## Smearing width and mesh density

To find the energy of a metal, we sum over an $N\times N$ mesh of wavevectors. The sharp edge between filled and empty states makes this sum converge slowly, so we smooth the occupations over an energy width $\sigma$. The price is a smearing error, which stays even on an infinitely fine mesh. The mesh error is whatever a finite $N$ adds to it.

The figure shows both for independent electrons on a half-filled square lattice with nearest-neighbour hopping $t$. The energy estimate is $(E+F)/2$, where $F=E-\sigma S$ and $S$ is the electronic entropy.

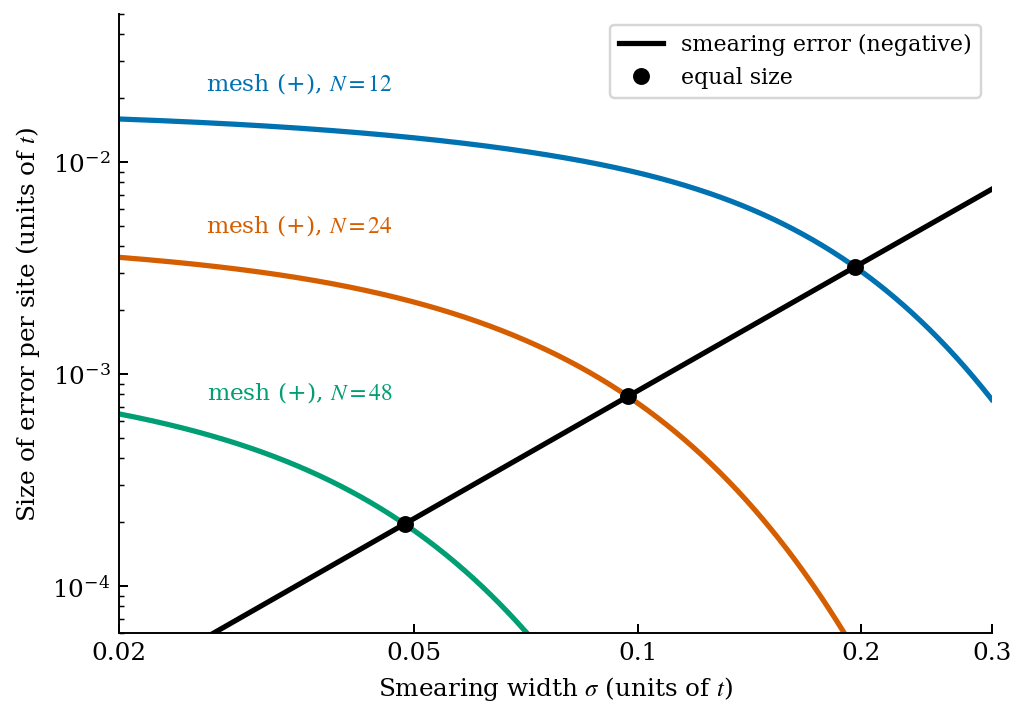

Follow the vertical line at $\sigma=0.1\,t$ downwards. For $N=12$ the positive mesh error dominates. For $N=24$ the orange curve almost meets the black line, and since the signs are opposite, the total nearly vanishes. For $N=48$ the mesh error has dropped out of the frame, and the total error has *grown*: it is now almost the full height of the black line. The finer mesh has removed the cancellation.

So the two settings have separate tasks. At fixed $\sigma$, raise $N until the energy settles; then reduce $\sigma$ and repeat. The dots give the exchange rate: each halving of $\sigma$ calls for about twice the $N$, and both errors shrink fourfold.